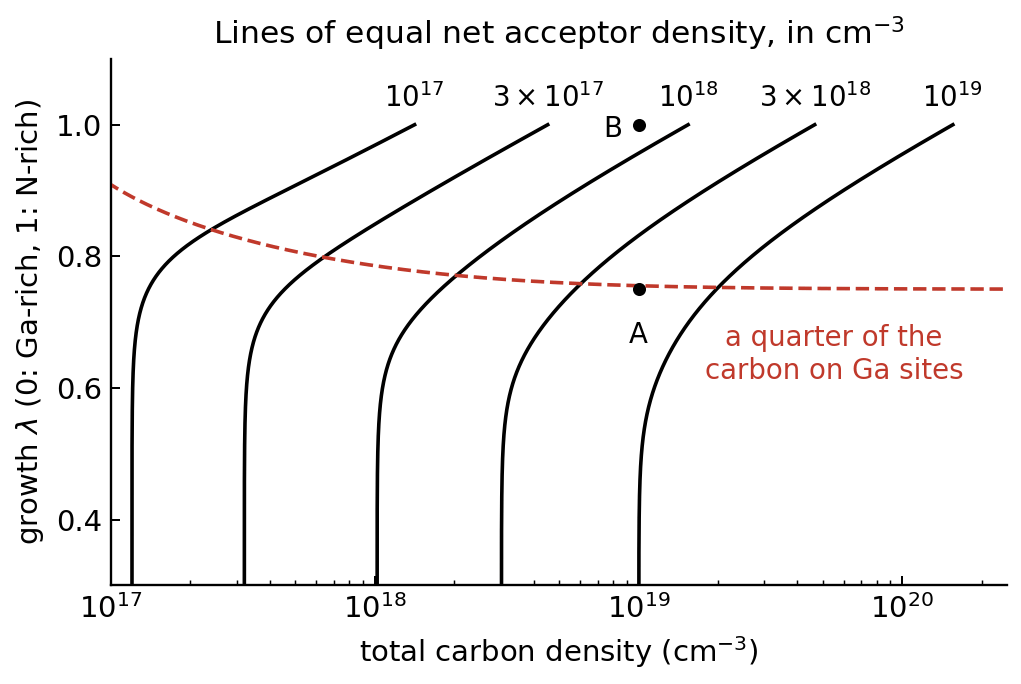

The buffer layer of a gallium nitride power transistor is often doped with carbon to make it insulating. Two laboratories can then report on the same layer. Secondary-ion mass spectrometry counts carbon atoms, wherever they sit in the crystal. An electrical measurement finds the net acceptor density: how many acceptors can still capture an electron once every donor has given one up. The device responds to the second number, but the grower usually gets the first.

The chart connects them. Mass spectrometry fixes a position along the horizontal axis; the electrical result selects a black line. In the lower part the lines are vertical, and the two reports agree apart from a small background of other donors, here $2\times10^{16}$ cm$^{-3}$. Higher up, towards nitrogen-rich growth, the lines lean to the right: the same acceptor density needs more carbon.

The red dashed line shows how much more. Follow the line marked $10^{18}$ up to where it meets the dashed one, and read the carbon density below the crossing. It is twice the label, although only a quarter of the carbon has moved to gallium sites. The factor comes from counting. Carbon on a nitrogen site is an acceptor; on a gallium site it is a donor. Each atom on the gallium site is therefore missing from the acceptors and also fills one of those that remain. It costs two.

With $C$ for total carbon, $D$ for the other donors and $f$ for the fraction of carbon on gallium sites, the net acceptor density is

$$N = (1-2f)\,C - D, \qquad\text{so}\qquad f=\frac{1}{2}\left(1-\frac{N+D}{C}\right).$$

Two measurements that cannot see atomic sites thus give a site fraction, once the background donors are known. At its upper end the $10^{18}$ line has reached about $1.5\times10^{19}$ cm$^{-3}$ of carbon. The formula gives $f\approx0.47$: nearly half the carbon is working against the other half.

This arithmetic assumes that all carbon sits on one of the two sites as an isolated atom. Hydrogen bound to carbon acceptors would also lower the electrical count, and the two densities alone could not tell the difference.

For a grower, the practical question is how to repair a weak buffer. Layers A and B contain the same carbon, so mass spectrometry cannot distinguish them; the black lines on either side of each point show how differently they would behave electrically. Suppose B must reach $3\times10^{18}$ cm$^{-3}$ net acceptors. There are two routes to that line:

- **Go right.** Keep the growth conditions and add carbon. The end of the line, level with B, gives the amount required.
- **Go down.** Keep the carbon and make growth less nitrogen-rich. The line is met at $\lambda\approx0.83$. The full span from $\lambda=0$ to 1 corresponds to 1.2 eV in the nitrogen chemical potential, so this step of 0.17 lowers it by about 0.2 eV.

The second route changes where the atoms sit instead of how many there are. In a reactor the routes are not cleanly separate, because changing the ammonia flow, pressure or temperature also changes how much carbon enters. Both measurements have to be repeated after the adjustment.

The heights on the chart deserve less trust than the counting rule. They come from a thermodynamic model with rounded defect energies, which lets carbon reach equilibrium between the two sites at 1300 K. Raising the energy of gallium-site carbon by 0.3 eV would move all the black lines up by about 0.13 in $\lambda$. A growing surface may also bury carbon before it has changed sites. The formula for $f$ needs neither the energies nor equilibrium, so a series of layers measured both ways can test the model: plot each layer's $f$ against its growth conditions, and see whether it rises where the lines begin to lean.